Dear colleague,

An orbital triplet coupled linearly to one pair of e vibrations, the T ⊗ e problem, gives an unsplit Poisson band. In its zero-phonon level, orbital momentum and trigonal strain are reduced by exp(−3S/2), while E-type strain keeps its full effect. Here S is the Jahn–Teller energy in units of the vibrational quantum. I shall derive this for you twice, once from wavefunctions and once by summing a perturbation series in imaginary time.

The model

Take a model point defect of tetrahedral symmetry in a cubic semiconductor, with an A₁ ground state |A⟩ and an excited T₂ triplet |x⟩, |y⟩, |z⟩ labelled by the cubic axes. Spin is left out. One harmonic pair of e modes has the same frequency ω in all four states. Its dimensionless coordinates q = (q₁, q₂) transform as 2z² − x² − y² and √3(x² − y²), and the momenta are p = −i∂/∂q. With the zero-point energy removed, the Hamiltonian in |A⟩ is ħωh₀, where

h₀ = (p² + q²)/2 − 1.

The symmetric square of T₂ contains E once, so the linear coupling has a single constant κ, which I take positive. With E₀ the vertical excitation energy at q = 0, the triplet Hamiltonian is

H = E₀ + ħω[h₀ + κ(q₁U₁ + q₂U₂)],   (1)

U₁ = diag(1/2, 1/2, −1),   U₂ = diag(−√3/2, √3/2, 0).

Both matrices are diagonal. Each orbital j = x, y, z therefore has its own vibrational Hamiltonian E₀ + ħωh_j, with

h_j = h₀ + κ n_j·q,   (2)

n_x = (1/2, −√3/2),   n_y = (1/2, √3/2),   n_z = (−1, 0).

These are unit vectors, and n_j·n_k = −1/2 for j ≠ k. I define S = κ²/2.

Light polarised along j connects |A⟩ with |j⟩. I take the dipole element to be independent of q (the Condon premise); by symmetry it is the same for all three axes. A line strength will mean a squared matrix element, normalised to unit sum, without photon-frequency factors. Absorption and emission each start from the lowest vibronic level of the initial electronic state.

A static perturbation W is a 3 × 3 orbital matrix independent of q. If χ_j is the normalised, positive ground function of h_j, the elements of W between the zero-phonon states |j⟩χ_j are

W_jk ⟨χ_j|χ_k⟩.   (3)

E-type strain is a combination of U₁ and U₂ and is diagonal. Trigonal (T₂-type) strain is built from |x⟩⟨y| + |y⟩⟨x| and its cyclic partners, and orbital momentum from L_z = −i|x⟩⟨y| + i|y⟩⟨x| and its cyclic partners. These have no diagonal elements. We thus need the line strengths and the overlaps ⟨χ_j|χ_k⟩.

First route: displaced wavefunctions

Completing the square in (2) gives

h_j = [p² + (q + κn_j)²]/2 − 1 − S.

This is the original oscillator, centred at −κn_j and lowered by S. The Jahn–Teller energy is therefore E_JT = Sħω, and the triplet levels are

E_N = E₀ − E_JT + Nħω,   N = 0, 1, 2, …

A two-dimensional oscillator has N + 1 states in level N, so E_N has degeneracy 3(N + 1). The lowest level remains a triplet, and the zero-phonon line lies at E_Z = E₀ − E_JT.

All the overlaps follow from one integral. The one-dimensional oscillator functions ψ_m have the generating function

Σ_m ψ_m(u) ξᵐ/√(m!) = π^(−1/4) exp(−u²/2 + √2 ξu − ξ²/2).

Multiply by the displaced ground function ψ₀(u − d) = π^(−1/4) exp[−(u − d)²/2] and integrate over u. The Gaussian integral is exp(−d²/4 + ξd/√2), and comparing powers of ξ gives

∫ψ_m(u) ψ₀(u − d) du = exp(−d²/4) (d/√2)ᵐ/√(m!).   (4)

Now take two of our two-dimensional wells, with centres a distance d apart. Since they are isotropic, we may choose one axis along the line joining them. The perpendicular motion then stays in its ground state, and the ground state of either well has, in level m of the other, the total weight

exp(−d²/2) (d²/2)ᵐ/m!.   (5)

For an optical transition the centres are 0 and −κn_j. Then d²/2 = S, and the line strengths are

P_m = exp(−S) Sᵐ/m!,   S = E_JT/ħω,   (6)

at photon energies E_Z − mħω in emission and E_Z + mħω in absorption. Neither the energies nor the strengths depend on j.

For two different triplet wells, d² = κ²|n_j − n_k|² = 3κ² = 6S. Equation (4) with m = 0 gives

⟨χ_j|χ_k⟩ = γ = exp(−3S/2) for j ≠ k,   (7)

while ⟨χ_j|χ_j⟩ = 1. By (3), orbital momentum and trigonal strain are multiplied by the Ham factor γ, and E-type strain by 1.

Second route: summing the series in imaginary time

Start again from (2), and treat the coupling as a source acting on the undisplaced vacuum |0⟩ of h₀. Imaginary times are measured in units of 1/ω. With a and a† the ladder operators, each coordinate evolves in the interaction picture as

q(s) = [a exp(−s) + a† exp(s)]/√2.

The time-ordered vacuum average of two like components is then (1/2)exp(−|s − s′|), and that of unlike components is zero.

For a piecewise constant source f(s), let Z be the vacuum average of the time-ordered exponential of −∫f(s)·q(s) ds. By Wick's theorem the odd orders vanish. Order 2r carries a factor 1/(2r)! and has (2r)!/(2ʳ r!) pairings, each contributing Cʳ, where

C = (1/2) ∫∫ f(s)·f(s′) exp(−|s − s′|) ds ds′.

The series converges for every κ, and its sum is

Z = Σ_r (C/2)ʳ/r! = exp(C/2).   (8)

First let f = κn_j during an interval of length τ. The double integral of exp(−|s − s′|) over that interval is 2[τ − 1 + exp(−τ)], so

G(τ) = ⟨0|exp(−τh_j)|0⟩ = exp{S[τ − 1 + exp(−τ)]}.

Expanding in powers of exp(−τ),

G(τ) = Σ_m [exp(−S) Sᵐ/m!] exp[−τ(m − S)].

In the spectral decomposition of G, the exponents give eigenvalues of h_j and the coefficients give the weights of |0⟩ in those levels. The absorption lines thus lie at E₀ + (m − S)ħω and have the strengths (6).

Emission and quenching require the relaxed state. The ground state of a Schrödinger operator with a confining potential is nondegenerate and nodeless, so χ_j overlaps the positive function |0⟩. Its eigenvalue is therefore the lowest one in G, namely −S, which gives E_JT = Sħω. It also follows that exp(−τh_j)|0⟩, once normalised, tends to χ_j as τ → ∞. Consider then

M_jk(τ, t) = ⟨0|exp(−τh_j) exp(−th₀) exp(−τh_k)|0⟩.

Its source is κn_k for a time τ, zero for a time t, and κn_j for a further time τ. In (8), each of the two active intervals paired with itself supplies a factor G(τ). Pairs with one time in each interval occur in two orders, each with the integral [1 − exp(−τ)]² exp(−t). Hence

M_jk(τ, t) = G(τ)² exp{S n_j·n_k [1 − exp(−τ)]² exp(−t)}.

The squared norm of exp(−τh_j)|0⟩ is M_jj(τ, 0), the same for every j. Dividing by it and letting τ → ∞ leaves

⟨χ_j|exp(−th₀)|χ_k⟩ = exp{S[n_j·n_k exp(−t) − 1]}.   (9)

This formula contains both results. For j = k, the coefficient of exp(−mt) is the weight of χ_j in level m of the electronic ground state. It equals exp(−S) Sᵐ/m!, the emission progression (6). For t = 0, the right side is 1 when j = k and exp[S(−1/2 − 1)] = exp(−3S/2) when j ≠ k, which is (7).

Consequences for your spectra

The three orbitals emit the same progression, so the normalised band shape is independent of how they are populated. The ratio P_(m+1)/P_m = S/(m + 1) decreases with m, so the envelope has a single maximum: the band is unsplit. The Poisson distribution has mean and variance S. The emission is therefore centred at E₀ − 2E_JT, with root-mean-square width ħω√S. Eliminating S between (6) and (7) gives

γ = P₀^(3/2),

so within the model the zero-phonon fraction of the band fixes the quenching.

For the model defect I assume E₀ = 1000 meV, ħω = 30 meV and E_JT = 75 meV, which give S = 2.50. The zero-phonon line lies at 925 meV, and the emission is centred at 850 meV with a width of 47.4 meV. The strengths for m = 0 to 4 are 0.0821, 0.205, 0.257, 0.214 and 0.134, with the maximum at m = 2. The Ham factor is γ = 0.0235.

The plot below shows the emission strengths (6) at the photon energies E_Z − mħω for S = 2.50 and ħω = 30 meV, with an envelope that continues (6) to non-integer m as a guide to the eye. The band has a single maximum and a longer tail on the low-energy side, so its centre at 850 meV lies below the strongest line, at 865 meV. The zero-phonon line at the high-energy end carries the fraction P₀ that fixes γ.

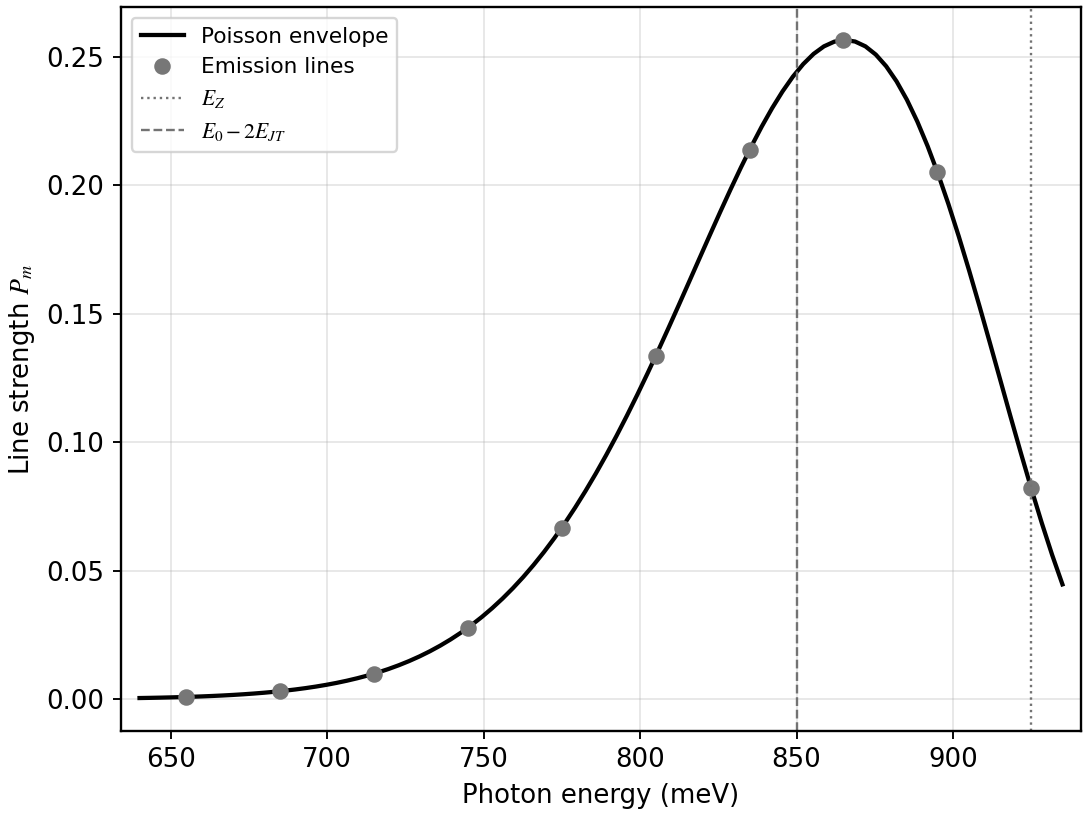

Now compare two perturbations of the same assumed size, |w| = 1 meV. The E-type strain |w|(|x⟩⟨x| − |y⟩⟨y|) separates the x and y zero-phonon states by 2|w| = 2 meV. The off-diagonal perturbation w|x⟩⟨y| + w*|y⟩⟨x| represents a trigonal strain component for real w, and an orbital Zeeman term for imaginary w. To first order it splits the pair by 2γ|w| = 0.0470 meV.

This second perturbation also couples χ_x to the excited levels of the y well, and conversely, with the weights (5) at d²/2 = 3S. In second order it lowers both members of the pair by

Δ = (|w|²/ħω) exp(−3S) Σ_(N≥1) (3S)ᴺ/(N·N!),

which is 0.00529 meV here. Two applications of the perturbation return each orbital to itself, so this order adds nothing to the splitting.

What each route assumes

Both routes rest on (1): an isolated triplet, one harmonic e pair with a common frequency, linear coupling, and no coupling to modes of other symmetry. These premises make the coupling matrices commute and give the three separate Hamiltonians (2). For the band, both use the Condon premise and a start from the lowest vibronic level. Neither restricts S. For an off-diagonal W, using (3) as the Hamiltonian of the zero-phonon level gives the energies to first order in |w| and omits the second-order shift Δ of the x, y pair. A diagonal W commutes with H, so the unreduced E-type shifts hold for any size of W within the model.

The first route uses the known oscillator eigenfunctions, and the fact that the wells are isotropic copies of one another, shifted rigidly. It yields every level with its degeneracy, and it identifies γ as the overlap of two Gaussians whose separation is √3 times their displacement from the origin.

The second route uses no displaced wavefunction. It needs Wick's theorem, which holds because h₀ is quadratic and the source is linear in q. It also needs the uniqueness of the expansion in decaying exponentials, and a nondegenerate ground state of each h_j that overlaps |0⟩. It yields the optically reached levels and their total strengths, without their degeneracies, and it obtains the exponent −3S/2 from the scalar product n_j·n_k = −1/2.